You need a test system for a program that represents electrons by a single determinant. Two electrons of opposite spin share two equivalent sites, with hopping $t$ and a repulsion $U$ when both sit on the same site. The determinant puts both electrons in the bonding orbital; the exact ground state of this model is the reference. You want the strongest repulsion that the determinant still tolerates.

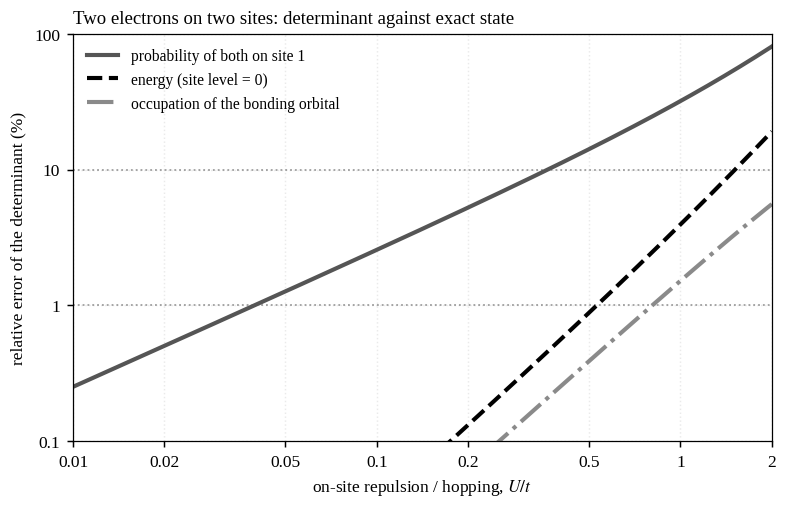

**Exercise**

(a) Choose the largest $U/t$ at which all three quantities are within 1% of their exact values.

(b) A colleague applies the 1% limit to the energy alone. Which setting results, and how wrong is the probability of finding both electrons on site 1 there?

(c) The tolerance is tightened to 0.1%. Find the new setting for each of the two criteria, and explain why they shrink by different factors.

**Solution**

(a) All three errors grow with $U/t$, so the curve that reaches the 1% line first sets the limit. It is the solid one, which crosses at $U/t\approx0.04$. The other two curves are still below the frame there.

(b) The dashed curve crosses 1% slightly to the right of the 0.5 mark, at about 0.53. Going straight up from there to the solid curve gives an error of about 15%. An energy check passed at 1% thus admits a pair probability fifteen times further off.

(c) The dashed curve meets the lower edge of the frame, 0.1%, at $U/t\approx0.17$. The solid curve never gets that low, so it must be extended. At its left end it falls by one decade per decade of $U/t$: the error is proportional to $U/t$. A tenfold smaller error therefore needs a tenfold smaller repulsion, $U/t\approx0.004$. The energy setting shrinks only by $0.53/0.17\approx3$, close to $\sqrt{10}$, as for an error proportional to $(U/t)^2$.

The cause lies in what repulsion does to the state. It mixes in the configuration with both electrons in the antibonding orbital. The two configurations differ in energy by $4t$ and are coupled by $U/2$, so for weak repulsion the admixed amplitude is

$$
c\approx-\frac{U/2}{4t}=-\frac{U}{8t}.
$$

On site 1 the two configurations interfere, and the pair probability becomes $\tfrac14(1+c)^2\approx\tfrac14(1+2c)$. The determinant keeps $\tfrac14$, so its relative error is $-2c=U/4t$. At $U/t=0.04$ this gives 1%, as read in (a).

The energy has no such linear error, because the determinant's expectation value already contains the first-order effect of $U$. What is missing is $(U/2)^2/4t=U^2/16t$. Relative to the energy $-2t$, counted from the site level, that is $(U/t)^2/32$.

**Choice:** set $U/t$ by the pair probability if the program is to be tested on where electrons meet. The stricter the tolerance, the less an energy criterion can replace it: the two settings differ by a factor of about 13 at 1%, and of about 40 at 0.1%.